# Onset temperature of an ALD half-reaction and its shift under a barrier error

## The statement and its conventions

**What is to be shown.** A first-order surface reaction with rate constant $r=\nu\,e^{-E/kT}$ reaches a prescribed conversion $X$ within a pulse of length $t$ at the onset temperature

$$T_X=\frac{E}{k\Lambda},\qquad \Lambda=\ln\frac{\nu t}{L},\qquad L=-\ln(1-X). \tag{1}$$

An error $\delta E$ in the barrier, at fixed prefactor, moves this onset by

$$\delta T=T_X\,\frac{\delta E}{E}=\frac{\delta E}{k\Lambda}. \tag{2}$$

Here $k$ is Boltzmann's constant, $T$ the absolute temperature, $E>0$ the barrier per event and $\nu$ a prefactor in s⁻¹ that is independent of temperature. We require $0<X<1$ and $\nu t>L$. The onset is taken as the lower edge of the temperature window of atomic layer deposition (ALD).

**Which barrier is meant.** The reaction is the elimination of HCl from TiCl₄ bound at a hydroxyl group of a titania surface,

$$\mathrm{Ti{-}OH\cdots TiCl_4\;\longrightarrow\;Ti{-}O{-}TiCl_3+HCl}.$$

In the model, each site holds one such adsorbed complex when the pulse begins. The HCl leaves without reacting back, and eliminations are counted until the pulse ends. The barrier $E$ is measured from the adsorbed complex to the transition state.

**Which way the error points.** The model surface has the barrier $E$, and a first-principles calculation returns $E'=E+\delta E>0$. The shift $\delta T=T_X'-T_X$ is the predicted onset minus the actual one.

## First derivation: integrating the rate equation

**Where the time dependence comes from.** Let $\theta(s)$ be the fraction of sites that have eliminated HCl at time $s$ after the start of the pulse. The remaining fraction $1-\theta$ reacts with rate constant $r$, so

$$\frac{d\theta}{ds}=r\,(1-\theta),\qquad \theta(0)=0. \tag{3}$$

At constant temperature $r$ is constant, and separation of variables gives

$$\int_0^{\theta}\frac{d\theta'}{1-\theta'}=-\ln(1-\theta)=rt.$$

The conversion at the end of the pulse is therefore

$$\theta(T,E)=1-\exp\!\left(-\nu t\,e^{-E/kT}\right). \tag{4}$$

**Why "finished" needs a number.** The outer exponential in (4) is positive for every finite pulse, so $\theta$ stays below 1. Completion has to be defined by a target $\theta=X$. By the integral above, this is the condition $rt=L$: the pulse must last $L$ mean lifetimes $1/r$ of the complex.

**Why there is one onset.** Differentiating (4) gives

$$\frac{\partial\theta}{\partial T}=(1-\theta)\,rt\,\frac{E}{kT^2}>0. \tag{5}$$

The conversion thus rises monotonically, from 0 as $T\to0$ to $1-e^{-\nu t}$ as $T\to\infty$. It crosses $X$ once if $1-e^{-\nu t}>X$, which is the condition $\nu t>L$. Above the crossing the target is met, and below it the target is missed.

**The inversion.** The condition $\nu t\,e^{-E/kT_X}=L$ has the logarithm

$$\frac{E}{kT_X}=\ln\frac{\nu t}{L}=\Lambda,$$

and solving for $T_X$ gives (1).

**What the short form means.** For $L=1$ the onset becomes

$$T_*=\frac{E}{k\ln(\nu t)}. \tag{6}$$

This is the temperature at which the pulse lasts one mean lifetime and the conversion is $1-1/e$, or 63.2 %. For $\nu t>1$, division of (6) by (1) gives its relation to any other target:

$$\frac{T_X-T_*}{T_X}=\frac{\ln L}{\ln(\nu t)}. \tag{7}$$

The short form therefore approximates $T_X$ when $|\ln L|\ll\ln(\nu t)$.

**Why the shift needs no Taylor expansion.** The quantity $\Lambda$ contains $\nu$, $t$ and $X$, and none of these changes with the barrier. Writing (1) for $E'$ and for $E$ and subtracting,

$$\delta T=\frac{E+\delta E}{k\Lambda}-\frac{E}{k\Lambda}=\frac{\delta E}{k\Lambda}=T_X\frac{\delta E}{E}.$$

This is (2), and it holds for finite $\delta E$. Since $T_X'/E'=T_X/E$, the slope may be evaluated from the computed pair $T_X'$, $E'$ without knowing the actual barrier.

**Where the exponential sensitivity went.** At fixed temperature, (4) gives $\partial\theta/\partial E=-(1-\theta)\,rt/kT$. Along a line of constant conversion the two changes cancel, so with (5)

$$\frac{dT_X}{dE}=-\frac{\partial\theta/\partial E}{\partial\theta/\partial T}=\frac{T_X}{E}. \tag{8}$$

The factor $(1-\theta)\,rt$, which carries all the exponentials, is common to both derivatives and drops out.

## Second derivation: the largest of many attempts

**The starting point.** This route uses no rate equation. It treats the reaction coordinate of one complex as a classical harmonic oscillator of frequency $\nu$, which makes $N=\nu t$ attempts on the barrier during the pulse, with $N$ an integer. Before each attempt the energy $\varepsilon$ of the oscillator is drawn afresh from the canonical distribution. An attempt succeeds if $\varepsilon>E$.

**Why the energies are exponentially distributed.** An orbit of energy $\varepsilon$ is an ellipse in phase space with area $\varepsilon/\nu$. The area is linear in $\varepsilon$, so the density of states is constant and the normalised Boltzmann density is $e^{-\varepsilon/kT}/kT$. The reduced energy $u=\varepsilon/kT$ then obeys

$$P(u>x)=e^{-x},\qquad x\ge0, \tag{9}$$

a law that contains neither $T$ nor $E$. An attempt succeeds with probability $e^{-E/kT}$, and there are $\nu$ attempts per unit time. The symbols $\nu$ and $E$ therefore have the same meaning as in $r$.

**Why one number per site decides.** Assign to each site a full list $u_1,\dots,u_N$; entries after the first success do not affect the outcome. The site has reacted by the end of the pulse if at least one entry exceeds $E/kT$, that is, if the largest entry $U=\max_j u_j$ does. Because (9) is independent of temperature, the same list can serve at every temperature. Each site then has its own threshold,

$$T_{\mathrm{site}}=\frac{E}{kU}, \tag{10}$$

above which it reacts within the pulse. The expected conversion at temperature $T$ is the probability that $T_{\mathrm{site}}<T$. The onset is thus the $X$-quantile of the thresholds.

**The shift, before any onset is calculated.** Replacing $E$ by $E+\delta E$ leaves every $U$ unchanged. By (10), every threshold is multiplied by the same positive factor $1+\delta E/E$. Such a multiplication preserves the order of the thresholds, so it multiplies each quantile by that factor:

$$T_X'=T_X\left(1+\frac{\delta E}{E}\right).$$

This is $\delta T=T_X\,\delta E/E$, obtained without the distribution of $U$. The whole curve of conversion against absolute temperature is stretched by this one factor.

**The distribution of the maximum.** The maximum is at most $x$ when all $N$ entries are at most $x$. Independence and (9) give

$$P(U\le x)=\left(1-e^{-x}\right)^N. \tag{11}$$

**Where the logarithm comes from.** The mean of a positive random variable is the integral of its tail probability. With the substitution $w=1-e^{-x}$,

$$\langle U\rangle=\int_0^\infty\!\left[1-(1-e^{-x})^N\right]dx=\int_0^1\frac{1-w^N}{1-w}\,dw=\sum_{j=1}^{N}\frac1j .$$

The last step integrates the geometric sum $1+w+\dots+w^{N-1}$ term by term. For large $N$ the harmonic sum approaches $\ln N+\gamma$, with Euler's constant $\gamma$. To leading order, the best attempt of a pulse thus carries the energy $kT\ln(\nu t)$. Setting this equal to $E$ gives (6).

**The onset for a given target.** Let $\Lambda_N$ be the value that $U$ exceeds with probability $X$. Equation (11) requires $(1-e^{-\Lambda_N})^N=1-X=e^{-L}$. Taking the $N$th root and using (10),

$$\Lambda_N=-\ln\!\left(1-e^{-L/N}\right),\qquad T_X^{(N)}=\frac{E}{k\Lambda_N}. \tag{12}$$

**How (12) becomes (1).** Put $y=L/N$, so that $\Lambda=-\ln y$. Since $1-e^{-y}=2e^{-y/2}\sinh(y/2)$,

$$\Lambda_N-\Lambda=\ln\frac{y}{1-e^{-y}}=\frac y2-\ln\frac{\sinh(y/2)}{y/2}.$$

The middle form is positive because $1-e^{-y}<y$. The last form is less than $y/2$ because $\sinh z>z$ for $z>0$. Hence $0<\Lambda_N-\Lambda<L/2N$, and with $T_X$ from (1),

$$0<\frac{T_X-T_X^{(N)}}{T_X}=\frac{\Lambda_N-\Lambda}{\Lambda_N}<\frac{L}{2N\Lambda}. \tag{13}$$

The bound vanishes as $N\to\infty$, which establishes (1) by this route.

## The size of the effect for the model surface

**The inputs.** The pulse lasts 1 s and the target is $X$ = 0.99. We assume a barrier of 1.0 eV, a prefactor of 1 × 10¹³ s⁻¹ and a barrier error of +0.1 eV. All results below belong to this model and are not properties of titania.

| Target $X$ | $L$ | $\Lambda$ | $T_X$ (K) | $\delta T$ (K) |
|---|---|---|---|---|
| $1-1/e$ | 1 | 29.93 | 387.7 | 38.8 |
| 0.9 | 2.30 | 29.10 | 398.8 | 39.9 |
| 0.99 | 4.61 | 28.41 | 408.5 | 40.9 |
| 0.999 | 6.91 | 28.00 | 414.4 | 41.4 |

**Reading the table.** At the chosen target, the short form (6) lies 5.10 % below the onset, while (13) bounds the relative difference between the two routes by 8.1 × 10⁻¹⁵. Raising the target from 0.9 to 0.999 moves the onset by 15.6 K, less than the assumed barrier error does.

**The accuracy a prediction demands.** The slope $1/k\Lambda$ is 409 K per eV, whatever the barrier. To place the onset within 10 K, the barrier must be known within 24.5 meV.

**What an underestimated barrier costs.** Suppose the pulse is run at the predicted onset $T_X'$. There $E/kT_X'=\Lambda E/(E+\delta E)$, and $\nu t=Le^{\Lambda}$, so the actual rate constant satisfies

$$r(T_X')\,t=L\exp\!\left(\frac{\Lambda\,\delta E}{E+\delta E}\right).$$

If the computed barrier is too low by 0.1 eV, the predicted onset is 368 K. The conversion reached there is 17.8 %, and the pulse would have to be 23.5 times as long to meet the target.

Running the pulse at the predicted onset means choosing the temperature on one conversion curve and obtaining the conversion of another. The figure shows (4) for the actual barrier of 1.0 eV and for errors of ±0.1 eV, all with $\nu$ = 1 × 10¹³ s⁻¹ and $t$ = 1 s; each error rescales the curve along the temperature axis by $1+\delta E/E$. The curve for $\delta E<0$ meets the target $X$ = 0.99 at $T_X'$ = 368 K, where the actual curve has reached only 17.8 %, well short of its own onset at $T_X$ = 408.5 K.

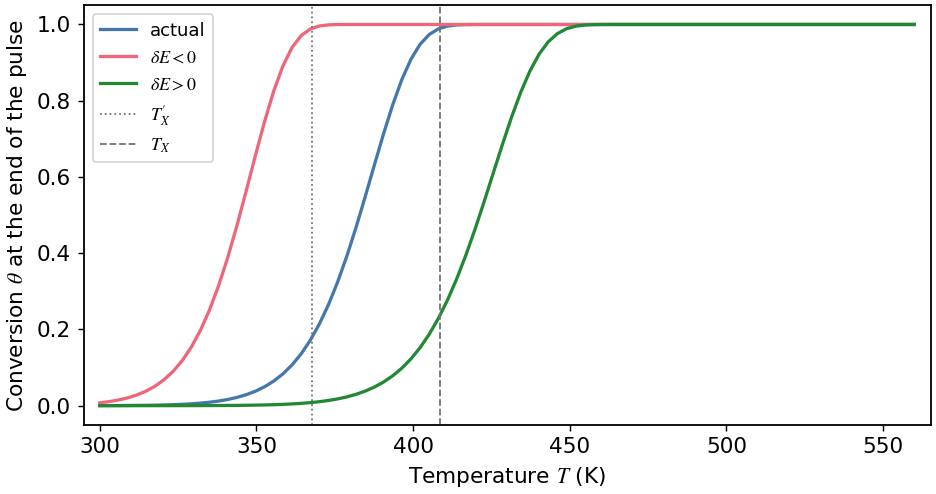

**From one edge to the window.** Let the upper edge be set by a separate first-order loss of surface species, with barrier $E_d$ and prefactor $\nu_d$, which may consume at most a fraction $Y$ in a time $t_d$. Equation (1) applied to this process gives the edge $E_d/k\Lambda_d$, with $\Lambda_d=\ln[\nu_dt_d/(-\ln(1-Y))]$. The width $W$ of the window and its error are

$$W=\frac{E_d}{k\Lambda_d}-\frac{E}{k\Lambda},\qquad \delta W=\frac{\delta E_d}{k\Lambda_d}-\frac{\delta E}{k\Lambda}.$$

Assume $E_d$ = 1.6 eV, $Y$ = 0.01, $\nu_d=\nu$ and $t_d=t$. The window is then 129 K wide. Errors of +0.1 eV in both barriers narrow the predicted window by 7.25 K. With the sign of $\delta E_d$ reversed, it narrows by 74.5 K.

## What each route assumes

**The first route: a rate law.** It takes the Arrhenius form as given and needs no picture of how the barrier is crossed. It assumes a constant temperature and the irreversible first-order law (3). The order enters through $L$. If $1-\theta$ is replaced by a positive function $g(\theta)$ that is independent of $T$ and $E$, separation of variables gives (1) with

$$L=\int_0^X\frac{d\theta}{g(\theta)},$$

and (2) follows as before. For $g=(1-\theta)^2$ one finds $L=X/(1-X)$, and the model's onset moves to 458 K.

**The second route: statistics of attempts.** It assumes a classical oscillator, evenly spaced attempts, independent canonical energies and reaction at every attempt that exceeds the barrier. The Boltzmann factor is a consequence of these premises. Independence is used in (11), and so in the value of the onset. The shift rests on a weaker premise, namely that the joint distribution of the $u_j$ is independent of $T$ and $E$. Correlated attempts that satisfy it still give $\delta T=T_X\,\delta E/E$.

**Why the two onsets differ at finite $N$.** Let the number of attempts be Poisson distributed with mean $\nu t$, instead of fixed. With $p=e^{-E/kT}$, a site survives the pulse with probability

$$\sum_{n=0}^\infty e^{-\nu t}\frac{(\nu t)^n}{n!}(1-p)^n=e^{-\nu tp},$$

which reproduces (4). The difference bounded in (13) thus comes from fixing the number of attempts.

**Both routes: no error in the prefactor.** If the calculation also returns $f\nu$ in place of $\nu$, then $\Lambda$ becomes $\Lambda+\ln f$. As long as this is positive,

$$\frac{T_X'}{T_X}=\frac{1+\delta E/E}{1+(\ln f)/\Lambda}.$$

The two errors cancel when $\delta E=kT_X\ln f$. An assumed factor $f$ = 10 by itself lowers the model's onset by 30.6 K, and it hides a barrier error of +81.1 meV. A correctly predicted onset therefore does not establish a correct barrier.

**Both routes: a prefactor independent of temperature.** If $\nu\propto T^m$ with $m\ge0$, the differential of the onset condition $\ln(\nu t/L)=E/kT$ is $m\,dT/T=dE/kT-E\,dT/kT^2$. Hence

$$\frac{dT_X}{dE}=\frac{T_X}{E+mkT_X}=\frac{T_X}{E}\,\frac{\Lambda}{\Lambda+m},$$

with $\Lambda$ evaluated at the onset. For $m=1$, and the assumed value of $\nu$ at the onset, the slope is 0.966 times that in (8).

**Both routes: a single barrier.** Let fractions $c_i$ of the sites have barriers $E_i$ and rate constants $r_i$, with a common prefactor and a common additive error. The conversion is the sum of terms (4) weighted by $c_i$. Forming the two derivatives in (8) term by term gives, to first order in $\delta E$,

$$\delta T=T_X\frac{\delta E}{\bar E},\qquad \bar E=\frac{\sum_i c_i\,r_i\,e^{-r_it}E_i}{\sum_i c_i\,r_i\,e^{-r_it}},$$

with the $r_i$ taken at the onset. The weight $r_ie^{-r_it}$ peaks at $r_it=1$, so $\bar E$ favours the sites whose lifetime matches the pulse.

**Both routes: occupied sites.** Suppose instead that the unreacted sites stay in Langmuir equilibrium with TiCl₄ gas. Their occupancy is $\phi=Ae^{B/kT}/(1+Ae^{B/kT})$, where $B$ is the binding energy of the complex and $A$ is proportional to the pressure and taken as independent of temperature. The rate constant in (3) becomes $\phi r$. For $Ae^{B/kT}\gg1$ the occupancy tends to 1 and the results above are recovered. For $Ae^{B/kT}\ll1$,

$$\phi r\simeq A\nu\,e^{-(E-B)/kT}.$$

In this limit, provided $E>B$ and $A\nu t>L$, equations (1) and (2) hold with the prefactor $A\nu$ and the barrier $E-B$. That barrier is measured from the gas-phase reactant, and the error that shifts the onset is $\delta E-\delta B$.